# Two unlike gates on one thin body: comments on the threshold formula

**The statement under comment.** An undoped semiconductor body of thickness $t$ and permittivity $\varepsilon$ lies between two oxides of equal thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$. The two gates are tied to one voltage $V_G$. Their work functions differ by $qD$ while their mean $\Phi$ is held. In weak inversion the electron charge is then multiplied by

$$S(d)=\frac{\sinh(d/2)}{d/2},\qquad d=\frac{qD}{kT}\,\frac{t}{t+2\varepsilon t_{ox}/\varepsilon_{ox}},$$

and the constant-charge threshold falls by $(kT/q)\ln S(d)$.

**Conventions.** $q>0$ is the elementary charge and $u_T=kT/q$. The coordinate $x$ runs across the body from $-t/2$ (left) to $t/2$ (right). The work functions are $\Phi_L=\Phi+qD/2$ and $\Phi_R=\Phi-qD/2$, so a positive $D$ favours electrons on the right. The source Fermi level is the zero of energy, the drain is at the source potential, and the local vacuum level is $-q\psi$. A gate at voltage $V_G$ with work function $\Phi_i$ therefore fixes $\psi=V_G-\Phi_i/q$ at its surface. The channel is long, so $\psi$ depends on $x$ alone. The oxides and interfaces carry no charge and no dipole layer. Electrons follow the local Boltzmann law

$$n(x)=N_c\exp\frac{q\psi(x)+\chi}{kT},$$

with electron affinity $\chi$ and effective density of states $N_c$. Quantum confinement is left out of the model. "Weak inversion" means here that mobile charge is dropped from Poisson's equation; comment 6 bounds the error from dropping the electron charge.

## 1. At "$t/(t+2\varepsilon t_{ox}/\varepsilon_{ox})$" and at "equal oxides"

**Problem.** Find the potential in the body. Allow unequal oxide thicknesses $t_L$ and $t_R$ first, to see what their equality contributes.

**Solution.** Without charge, $\psi''=0$ in each layer. In the body, then, $\psi=\psi_m+Fx$, where $\psi_m$ is the midplane potential. The displacement is continuous, so the slope in either oxide is $\varepsilon F/\varepsilon_{ox}$. An oxide of thickness $t_i$ takes up the same potential as a body layer of thickness $a_i=\varepsilon t_i/\varepsilon_{ox}$. The gate conditions read

$$\psi_m+F\left(\tfrac t2+a_R\right)=V_G-\tfrac{\Phi}{q}+\tfrac D2,$$

$$\psi_m-F\left(\tfrac t2+a_L\right)=V_G-\tfrac{\Phi}{q}-\tfrac D2.$$

Their difference and their sum give

$$F=\frac{D}{t+a_L+a_R},\qquad \psi_m=V_G-\frac{\Phi}{q}-\frac{D\,(a_R-a_L)}{2(t+a_L+a_R)}.$$

With unequal oxides the midplane potential has a term linear in $D$, even though the mean work function is held. Equal oxides remove that term:

$$\psi_m=V_G-\frac{\Phi}{q},\qquad F=\frac D\ell,\qquad \ell=t+\frac{2\varepsilon t_{ox}}{\varepsilon_{ox}}.$$

The length $\ell$ is the gate-to-gate distance measured in body material. The drop across the body is $Ft=\lambda D$ with $\lambda=t/\ell$, and $d=\lambda D/u_T$ is this drop in units of the thermal voltage. The oxides take the rest of $D$, which is why the bare ratio $qD/kT$ does not enter the charge.

## 2. At "the charge rises"

**Problem.** The midplane potential does not change with $D$, and the potential gained on the right equals the potential lost on the left. Show that the electron charge nevertheless rises, and find by what factor.

**Solution.** Let $n_m$ be the density at $x=0$. By comment 1 it is independent of $D$:

$$n_m=N_c\exp\frac{qV_G-\Phi+\chi}{kT}.$$

The density elsewhere is $n(x)=n_m e^{xd/t}$. Two points at $\pm x$ contribute together

$$n(x)+n(-x)=2n_m\cosh\frac{xd}{t}\ \ge\ 2n_m.$$

The exponential gains more on the favoured side than it loses on the other. The number of electrons per area is

$$N=n_m\int_{-t/2}^{t/2}e^{xd/t}\,dx=n_m t\,\frac{e^{d/2}-e^{-d/2}}{d}=n_m t\,S(d).$$

For $D=0$ the integral is $n_mt$, so $S(d)$ is the factor by which the charge rises at the same $V_G$ and the same mean. The series

$$S(d)=1+\frac{d^2}{3!\,2^2}+\frac{d^4}{5!\,2^4}+\dots$$

has even powers with positive coefficients. Hence $S>1$ for every $d\neq0$, and exchanging the two gates leaves $S$ unchanged.

## 3. At "so the threshold falls"

**Problem.** Define the threshold $V_T$ as the gate voltage at which $N$ equals a chosen value $N_T$. Turn the charge factor into a voltage, and decide whether the result depends on $N_T$.

**Solution.** Comment 2 gives $N=N_0\,e^{V_G/u_T}S(d)$, where $N_0=N_ct\,e^{(\chi-\Phi)/kT}$ contains neither $V_G$ nor $D$. Setting $N=N_T$ and solving for the gate voltage,

$$V_T(D)=u_T\ln\frac{N_T}{N_0}-u_T\ln S(d).$$

Subtracting the value for equal gates leaves

$$V_T(D)-V_T(0)=-u_T\ln\frac{\sinh(d/2)}{d/2}.$$

The criterion $N_T$ cancels, and so do $N_c$, $\chi$ and $\Phi$. The step from a charge ratio to a voltage uses the prefactor $u_T$ without a further ideality factor, because $\psi_m$ follows $V_G$ one to one in comment 1. For the same reason one decade of charge takes a gate-voltage step of $u_T\ln 10$ for every $D$: the curve of $\ln N$ against $V_G$ is displaced without a change of slope.

## 4. At "$\ln(\sinh(d/2)/(d/2))$"

**Problem.** Read the logarithm for small and for large $|d|$. Decide on which side of the true value the quadratic approximation lies.

**Solution.** For small $d$ the series of comment 2 gives $\ln S\to d^2/24$, so to leading order the fall is

$$u_T\frac{d^2}{24}=\frac{q(\lambda D)^2}{24\,kT}.$$

Euler's product $\sinh z=z\prod_{k\ge1}\left(1+z^2/k^2\pi^2\right)$ with $z=d/2$, together with $\ln(1+y)<y$ for $y>0$, turns this into a bound for every $d\ne0$:

$$\ln S=\sum_{k\ge1}\ln\left(1+\frac{d^2}{4k^2\pi^2}\right)<\frac{d^2}{4\pi^2}\sum_{k\ge1}\frac1{k^2}=\frac{d^2}{24}.$$

The quadratic form therefore overstates the fall.

For large $|d|$, factor out the growing exponential:

$$\ln S=\frac{|d|}2-\ln|d|+\ln\left(1-e^{-|d|}\right).$$

This is an identity for $d\neq0$, and its last term vanishes as $|d|\to\infty$. The first term is the height of the favoured surface potential above the midplane, $\lambda|D|/2$, in units of $u_T$. The second records that the electrons no longer fill the whole body. With surface density $n_s=n_me^{|d|/2}$ the sheet density is

$$N=n_s\,\frac{t}{|d|}\left(1-e^{-|d|}\right),$$

so the layer has an effective thickness approaching $t/|d|$. Taking the surface potential alone would miss this factor and overstate the fall by $u_T\ln|d|$ in the limit.

The full logarithm follows the quadratic form at small $d$ and passes over to $d/2-\ln d$ at large $d$, staying below both, while the surface potential alone remains too high. The curves show the fall of the threshold at fixed mean work function, in units of $u_T$, against positive $d$; in these scaled variables no other parameter has to be fixed.

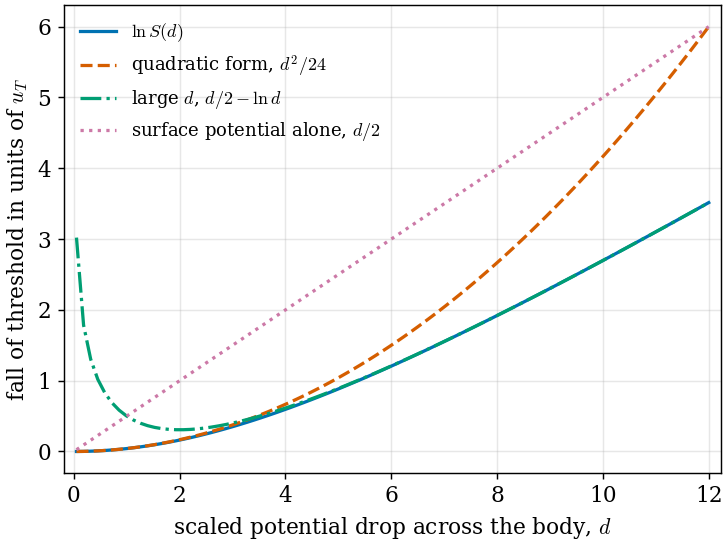

## 5. At "at fixed mean"

**Problem.** Find how the threshold responds when the work function of a single gate is changed. Relate the response to the position of the electrons.

**Solution.** Restore the mean in the threshold of comment 3:

$$V_T=\text{const}+\frac{\Phi_L+\Phi_R}{2q}-u_T\ln S(d),\qquad d=\frac{\lambda(\Phi_L-\Phi_R)}{q\,u_T}.$$

The constant depends on neither work function. Since $S=\frac1t\int e^{xd/t}dx$, differentiating its logarithm produces the mean electron position $\bar x$:

$$\frac{d\ln S}{dd}=\frac{\bar x}{t}=\frac12\coth\frac d2-\frac1d.$$

The two sensitivities follow, with $\lambda/t=1/\ell$:

$$q\frac{\partial V_T}{\partial\Phi_R}=\frac12+\frac{\bar x}{\ell},\qquad q\frac{\partial V_T}{\partial\Phi_L}=\frac12-\frac{\bar x}{\ell}.$$

They add to 1, and each equals the share that a lever of length $\ell$ gives its end when the load sits at $\bar x$. Because $|\bar x|<t/2<\ell/2$, both are positive: raising either work function raises the threshold.

Now start from equal gates. If the right work function is lowered by $qD$ with $D>0$ and the left one is kept, the mean moves down by $qD/2$, and the threshold changes by $-D/2-u_T\ln S$. If instead the left one is raised by $qD$ and the right one is kept, the change is $+D/2-u_T\ln S$. The logarithmic term is common to both cases; holding the mean removes the term $\mp D/2$.

## 6. At "weak-inversion"

**Problem.** The potential of comment 1 ignores the electrons that are being counted. Bound the resulting error of the threshold shift for a criterion $N_T$, with electrons as the sole charge in the body.

**Solution.** Write the true potential at threshold as $\psi=\psi_0-w$, where $\psi_0$ is the linear potential at the same gate voltage. Poisson's equation $\varepsilon\psi''=qn$ gives $\varepsilon w''=-qn$, and $w$ vanishes at both gates. Measured in body material, the gates lie at $x=\pm\ell/2$.

Consider first a thin sheet with $\nu$ electrons per area at $x'$. Its $w$ is a triangle that is zero at the gates and has a slope change of $-q\nu/\varepsilon$ at $x'$. The peak is

$$w(x')=\frac{q\nu}{\varepsilon}\,\frac{(\ell/2-x')(\ell/2+x')}{\ell}\le\frac{q\nu\ell}{4\varepsilon}.$$

Adding the sheets that make up $N_T$,

$$0\le w(x)\le\eta,\qquad \eta=\frac{qN_T\ell}{4\varepsilon}.$$

Let $V_T^{0}$ be the threshold computed with the linear potential and $V_T$ the one with $w$ included. At the gate voltage $V_T$ the linear potential would give $N_Te^{(V_T-V_T^0)/u_T}$ electrons per area. The factor $e^{-w/u_T}$ lowers the density at each point by a factor between $e^{-\eta/u_T}$ and 1, and the result must be $N_T$. Hence

$$0\le V_T-V_T^{0}\le\eta.$$

The same $\eta$ holds for equal and for unequal gates, since it contains $\ell$ and $N_T$ but not $D$. The difference of two thresholds is therefore displaced by at most $\eta$ in either direction:

$$\Big|\,V_T(D)-V_T(0)+u_T\ln S(d)\,\Big|\le\frac{qN_T\ell}{4\varepsilon}.$$

With electrons as the sole charge, the formula of comment 3 is the limit of small $N_T$.

## 7. At the formula as a whole: a germanium body with gates differing by 0.3 eV

**Problem.** A germanium body of thickness 10 nm at 300 K lies between two oxides of thickness 1 nm with an assumed relative permittivity of 4. The gate work functions differ by 0.3 eV, and the threshold criterion is $N_T=$ 10¹⁰ cm$^{-2}$. The compiled bulk values for germanium are a relative permittivity of 16.2 (Ioffe Institute) and a fundamental gap of 0.66 eV (Wing 2021). The effective densities of states of both bands are assumed to be 10¹⁹ cm$^{-3}$. Find the threshold shift at fixed mean, then test the premises on mobile charge and on Boltzmann statistics.

**Solution.** *The shift.* The gate-to-gate distance in body material is $\ell=$ 18.1 nm, so the body receives the fraction $\lambda=$ 0.552 of $D$. This is a drop of 166 mV. With $u_T=$ 25.9 mV it follows that $d=$ 6.41. The results of comments 2 to 5 are:

| Quantity | Value |
|---|---|
| Charge factor $S(d)$ | 3.84 |
| Fall of threshold at fixed mean, $u_T\ln S$ | 34.8 mV |
| Quadratic form, $u_Td^2/24$ | 44.3 mV |
| Mean electron position $\bar x$ | 3.46 nm |
| Sensitivity to the right work function | 0.691 |
| Sensitivity to the left work function | 0.309 |
| Threshold change, right gate alone lowered | −185 mV |
| Threshold change, left gate alone raised | 115 mV |

*Electron charge in Poisson's equation.* Comment 6 gives $\eta=$ 0.505 mV. In the electron-only model the fall thus lies between 34.3 mV and 35.3 mV.

*Holes.* In equilibrium and with Boltzmann statistics, $np=n_i^2=N_cN_ve^{-E_g/kT}$ at each point. In the linear potential the hole density is $(n_i^2/n_m)e^{-xd/t}$, which integrates to a sheet density $P=(n_i^2/n_m)\,tS$. Inserting $n_m=N_T/(tS)$,

$$P=\frac{(n_i\,t\,S)^2}{N_T}.$$

The assumed densities of states and the gap give $P=$ 1.21 × 10⁶ cm$^{-2}$, which is a fraction 1.21 × 10⁻⁴ of $N_T$. Although the unlike gates draw holes to the left surface, their charge in this model stays below a thousandth of the electron charge.

*Boltzmann statistics.* The highest electron density is at the right surface:

$$n_s=\frac{N_T}{t}\,\frac{d}{1-e^{-d}}.$$

Its value is 6.42 × 10¹⁶ cm$^{-3}$, so $z=n_s/N_c=$ 0.00642. For a parabolic band the Fermi–Dirac density replaces $e^{-E/kT}$ by $e^{-E/kT}/(1+y)$ under the energy integral, with $y=z\,e^{-E/kT}$ and $E$ counted from the band edge. Since $1/(1+y)\ge1-y$, the integral is lowered by a fraction of at most $z/2^{3/2}$, here 0.00227. At every other point of the body $z$ is smaller, and so is this bound.

**Result.** For this model body, a work-function difference of 0.3 eV at fixed mean multiplies the weak-inversion charge by 3.84 and lowers the constant-charge threshold by 34.8 mV.